\section{The Franz two-band decay constant in an insulating gap}

An electron whose energy lies in the gap of an insulating barrier has no propagating Bloch state there. Its wave function decays at a rate set by both band edges. This section derives that rate from a two-band Hamiltonian and connects it with the transmission of a tunnel junction.

\subsection{Premises and conventions}

The barrier has a valence-band edge $E_v$ and a conduction-band edge $E_c$, with gap $E_g=E_c-E_v>0$. The following premises are used.

\begin{enumerate}
\item The electron moves along the barrier normal $z$, with zero wave vector parallel to the interfaces.
\item At each energy the state is described by two envelope amplitudes, $f_c(z)$ and $f_v(z)$, which multiply the band-edge states of the conduction and valence bands. Other bands are left out.
\item The Hamiltonian is kept to first order in the wave vector $k$ along $z$. The linear term couples the two bands and has no diagonal part.
\item The band edges are flat inside the barrier, so there is no bias and no built-in field.
\item Spin is conserved, and the barrier parameters are the same for both spins.
\end{enumerate}

In the basis $(f_c,f_v)$ these premises give
\begin{equation}
H(k)=\begin{pmatrix}E_c & Pk\\ Pk & E_v\end{pmatrix},
\label{eq:franz-H}
\end{equation}
where $P$ is a coupling with the dimension of energy times length. A choice of phase for the basis states makes $P$ real and positive. Its value will be fixed by the effective mass at the band edges.

\subsection{The coupling and the edge mass}

For real $k$ the eigenvalues of Eq.~\eqref{eq:franz-H} satisfy
\begin{equation}
(E-E_c)(E-E_v)=P^2k^2 .
\label{eq:franz-secular}
\end{equation}
Solving this quadratic equation for $E$ gives
\begin{equation}
E_\pm(k)=\frac{E_c+E_v}{2}\pm\sqrt{\frac{E_g^2}{4}+P^2k^2}.
\label{eq:franz-bands}
\end{equation}
The upper sign is the conduction band and the lower sign is the valence band. Expansion of the square root about $k=0$ yields
\begin{equation}
E_+(k)=E_c+\frac{P^2k^2}{E_g}+O(k^4),\qquad
E_-(k)=E_v-\frac{P^2k^2}{E_g}+O(k^4).
\end{equation}
The two edges therefore have curvatures of equal magnitude and opposite sign. Let $m^*$ be the positive edge mass, defined by
\begin{equation}
E_+(k)=E_c+\frac{\hbar^2k^2}{2m^*}+O(k^4),\qquad
E_-(k)=E_v-\frac{\hbar^2k^2}{2m^*}+O(k^4).
\end{equation}
Comparison of the quadratic terms fixes the coupling:
\begin{equation}
P^2=\frac{\hbar^2E_g}{2m^*}.
\label{eq:franz-P}
\end{equation}
The equality of the two masses is thus a consequence of the Hamiltonian in Eq.~\eqref{eq:franz-H}, and one measured or assumed mass determines $P$.

\subsection{Evanescent states in the gap}

In real space $k$ becomes $-i\,d/dz$. The equation $Hf=Ef$ then reads
\begin{align}
(E_c-E)f_c-iP\frac{df_v}{dz}&=0,\label{eq:franz-c}\\
(E_v-E)f_v-iP\frac{df_c}{dz}&=0.\label{eq:franz-v}
\end{align}
Take $E_v<E<E_c$ and try a decaying solution,
\begin{equation}
\begin{pmatrix}f_c\\ f_v\end{pmatrix}
=\begin{pmatrix}A_c\\ A_v\end{pmatrix}e^{-\kappa z},\qquad \kappa>0.
\end{equation}
Each derivative supplies a factor $-\kappa$, so that
\begin{equation}
\begin{pmatrix}E_c-E & iP\kappa\\ iP\kappa & E_v-E\end{pmatrix}
\begin{pmatrix}A_c\\ A_v\end{pmatrix}=0 .
\label{eq:franz-evan}
\end{equation}
A nonzero solution requires the determinant to vanish:
\begin{equation}
-(E_c-E)(E-E_v)+P^2\kappa^2=0 .
\end{equation}
Both factors in the product are positive in the gap, so $\kappa$ is real. Inserting Eq.~\eqref{eq:franz-P} gives the Franz two-band decay constant,
\begin{equation}
\boxed{\;\kappa^2(E)=\frac{2m^*}{\hbar^2}\,
\frac{(E-E_v)(E_c-E)}{E_g}\;}
\label{eq:franz-result}
\end{equation}
This $\kappa$ is the decay constant of the amplitude. The density $|f_c|^2+|f_v|^2$ of the decaying state falls as $e^{-2\kappa z}$.

The first row of Eq.~\eqref{eq:franz-evan} also gives the composition of the state:
\begin{equation}
\frac{A_v}{A_c}=i\eta,\qquad
\eta=\frac{E_c-E}{P\kappa}=\sqrt{\frac{E_c-E}{E-E_v}} .
\label{eq:franz-eta}
\end{equation}
Near the conduction edge $\eta$ tends to zero and the conduction amplitude dominates. Near the valence edge $\eta$ diverges and the valence amplitude dominates.

\subsection{Midgap maximum and band-edge limits}

Let $E_0=(E_c+E_v)/2$ denote midgap. Then $E-E_v=E_g/2+(E-E_0)$ and $E_c-E=E_g/2-(E-E_0)$, whose product is a difference of squares:
\begin{equation}
\kappa^2(E)=\frac{2m^*}{\hbar^2E_g}
\left[\frac{E_g^2}{4}-(E-E_0)^2\right].
\end{equation}
The bracket is largest at $E=E_0$, where
\begin{equation}
\kappa_{\max}=\frac{1}{\hbar}\sqrt{\frac{m^*E_g}{2}} .
\label{eq:franz-max}
\end{equation}
The expression is even in $E-E_0$, so states equally far above and below midgap decay at the same rate.

To compare with a single parabolic band, define the barrier height $\phi=E_c-E$. Since $E-E_v=E_g-\phi$,
\begin{equation}
\kappa^2=\frac{2m^*\phi}{\hbar^2}\left(1-\frac{\phi}{E_g}\right)
=\kappa_1^2\left(1-\frac{\phi}{E_g}\right),
\qquad \kappa_1=\frac{\sqrt{2m^*\phi}}{\hbar}.
\label{eq:franz-oneband}
\end{equation}
For $\phi/E_g\to0$ the ratio $\kappa/\kappa_1$ tends to one. For any $0<\phi<E_g$ the factor in parentheses is below one, so the valence band reduces the decay constant relative to the one-band value with the same $m^*$ and $\phi$.

\subsection{From decay constant to transmission}

A barrier of finite thickness contains both the decaying and the growing solution. To find its transmission, write Eqs.~\eqref{eq:franz-c} and \eqref{eq:franz-v} as a first-order system,
\begin{equation}
\frac{d}{dz}\begin{pmatrix}f_c\\ f_v\end{pmatrix}
=G\begin{pmatrix}f_c\\ f_v\end{pmatrix},\qquad
G=\frac{i}{P}\begin{pmatrix}0&E-E_v\\ -(E_c-E)&0\end{pmatrix}.
\end{equation}
Direct multiplication gives $G^2=\kappa^2\mathbf 1$. The even and odd terms of the exponential series therefore sum to a hyperbolic cosine and sine. For a barrier from $z=0$ to $z=d$,
\begin{equation}
f(d)=Mf(0),\qquad
M=e^{Gd}=\begin{pmatrix}
\cosh\kappa d & (i/\eta)\sinh\kappa d\\
-i\eta\sinh\kappa d & \cosh\kappa d
\end{pmatrix}.
\label{eq:franz-M}
\end{equation}

The model for the electrodes is the same Hamiltonian with the same $P$, but with edges $E_c'$ and $E_v'$ shifted so that $E>E_c'$. Integration of the first-order equations across an interface shows that $f_c$ and $f_v$ are continuous, because the steps in the band edges are finite. In an electrode, a wave $e^{ikz}$ with $k>0$ has the real amplitude ratio
\begin{equation}
\lambda=\frac{f_v}{f_c}=\frac{E-E_c'}{Pk}
=\sqrt{\frac{E-E_c'}{E-E_v'}},
\end{equation}
and the wave $e^{-ikz}$ has the ratio $-\lambda$.

The time-dependent equation $i\hbar\,\partial_t f=Hf$ gives the continuity equation
\begin{equation}
\partial_t\left(|f_c|^2+|f_v|^2\right)+\partial_z j=0,\qquad
j=\frac{2P}{\hbar}\,\mathrm{Re}\,(f_c^*f_v).
\end{equation}
A wave with $k>0$ and $f_c$ amplitude $A$ thus carries the current $2P\lambda|A|^2/\hbar$ to the right. For identical electrodes, the transmission probability is $T=|t|^2$, where $t$ is the transmitted $f_c$ amplitude for unit incident $f_c$ amplitude.

With reflected amplitude $r$, the matching conditions are
\begin{equation}
\begin{pmatrix}1+r\\ \lambda(1-r)\end{pmatrix}
=M^{-1}\begin{pmatrix}t\\ \lambda t\end{pmatrix}.
\end{equation}
Since $\det M=1$, the inverse follows from Eq.~\eqref{eq:franz-M} by reversing the signs of the off-diagonal elements. The two rows become
\begin{align}
1+r&=t\left(\cosh\kappa d-\frac{i\lambda}{\eta}\sinh\kappa d\right),\\
1-r&=t\left(\cosh\kappa d+\frac{i\eta}{\lambda}\sinh\kappa d\right).
\end{align}
Their sum eliminates $r$:
\begin{equation}
\frac{1}{t}=\cosh\kappa d+\frac{i}{2}
\left(\frac{\eta}{\lambda}-\frac{\lambda}{\eta}\right)\sinh\kappa d .
\end{equation}
Taking the squared modulus and using $\cosh^2\kappa d=1+\sinh^2\kappa d$ gives
\begin{equation}
T=\left[1+\frac14\left(\frac{\eta}{\lambda}+\frac{\lambda}{\eta}\right)^2
\sinh^2\kappa d\right]^{-1}.
\label{eq:franz-T}
\end{equation}
For $\kappa d\to\infty$, $\sinh^2\kappa d$ approaches $e^{2\kappa d}/4$, and hence
\begin{equation}
T\simeq\frac{16}{(\eta/\lambda+\lambda/\eta)^2}\,e^{-2\kappa d}.
\label{eq:franz-thick}
\end{equation}
The barrier thickness enters this limit through the exponential, while the electrode enters through the prefactor.

This separation has a direct consequence for a magnetic junction with parallel magnetizations. Let the electrode ratio be $\lambda_\uparrow$ for one spin and $\lambda_\downarrow$ for the other. The barrier gives both spins the same $\kappa$ and $\eta$, so in the thick-barrier limit
\begin{equation}
\frac{T_\uparrow}{T_\downarrow}\to
\left(\frac{\eta/\lambda_\downarrow+\lambda_\downarrow/\eta}
{\eta/\lambda_\uparrow+\lambda_\uparrow/\eta}\right)^2 .
\end{equation}
In this model the spin contrast of the transmission tends to a value independent of thickness.

\subsection{Numerical illustration}

Consider a model junction of the Fe/MgAl$_2$O$_4$/Fe type with a barrier thickness of 1.5 nm. The assumed barrier parameters are a gap of 8 eV, an edge mass of 0.4 free-electron masses, and a conduction edge 3 eV above the Fermi energy. For one spin channel the assumed electrode ratio is $\lambda=$ 0.5. The results belong to this model and are not measured properties of MgAl$_2$O$_4$ or Fe.

At the Fermi energy, $E_c-E=\phi$ and $E-E_v=E_g-\phi$. Equation~\eqref{eq:franz-result} gives
\begin{equation}
\kappa=\frac{1}{\hbar}\sqrt{\frac{2m^*\phi(E_g-\phi)}{E_g}},
\end{equation}
with the value 4.44 nm$^{-1}$. The midgap maximum from Eq.~\eqref{eq:franz-max} is 4.58 nm$^{-1}$, and the one-band value $\kappa_1$ is 5.61 nm$^{-1}$.

The decay constant is plotted against the barrier height $\phi=E_c-E$ across the whole gap, in the two-band and the one-band form, with the gap held at 8 eV and the edge mass at 0.4 free-electron masses. The two curves merge at the conduction edge, where $\phi\to0$. Deeper in the gap the two-band $\kappa$ passes through its midgap maximum and returns to zero at the valence edge, while $\kappa_1$ keeps rising.

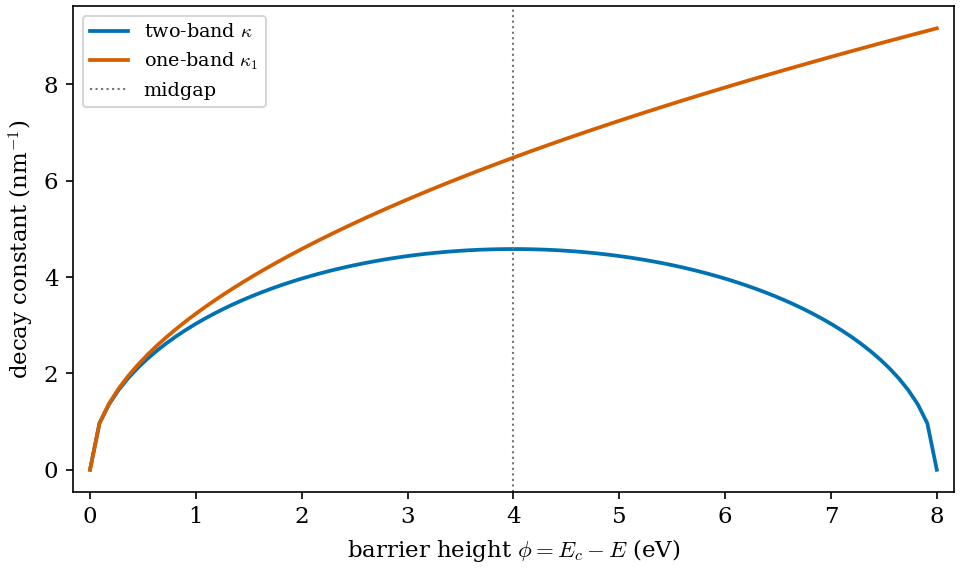

The exponential factor $e^{-2\kappa d}$ is 1.66 × 10⁻⁶. Replacing $\kappa$ by $\kappa_1$ would make this factor smaller by a factor of 34.0. With $\eta=$ 0.775 from Eq.~\eqref{eq:franz-eta}, the full expression in Eq.~\eqref{eq:franz-T} gives a transmission probability of 5.50 × 10⁻⁶ at normal incidence. In the thick-barrier limit, Eq.~\eqref{eq:franz-thick} shows that $T$ falls by a factor of ten for each added thickness $\ln 10/(2\kappa)$, which is 0.259 nm for this barrier.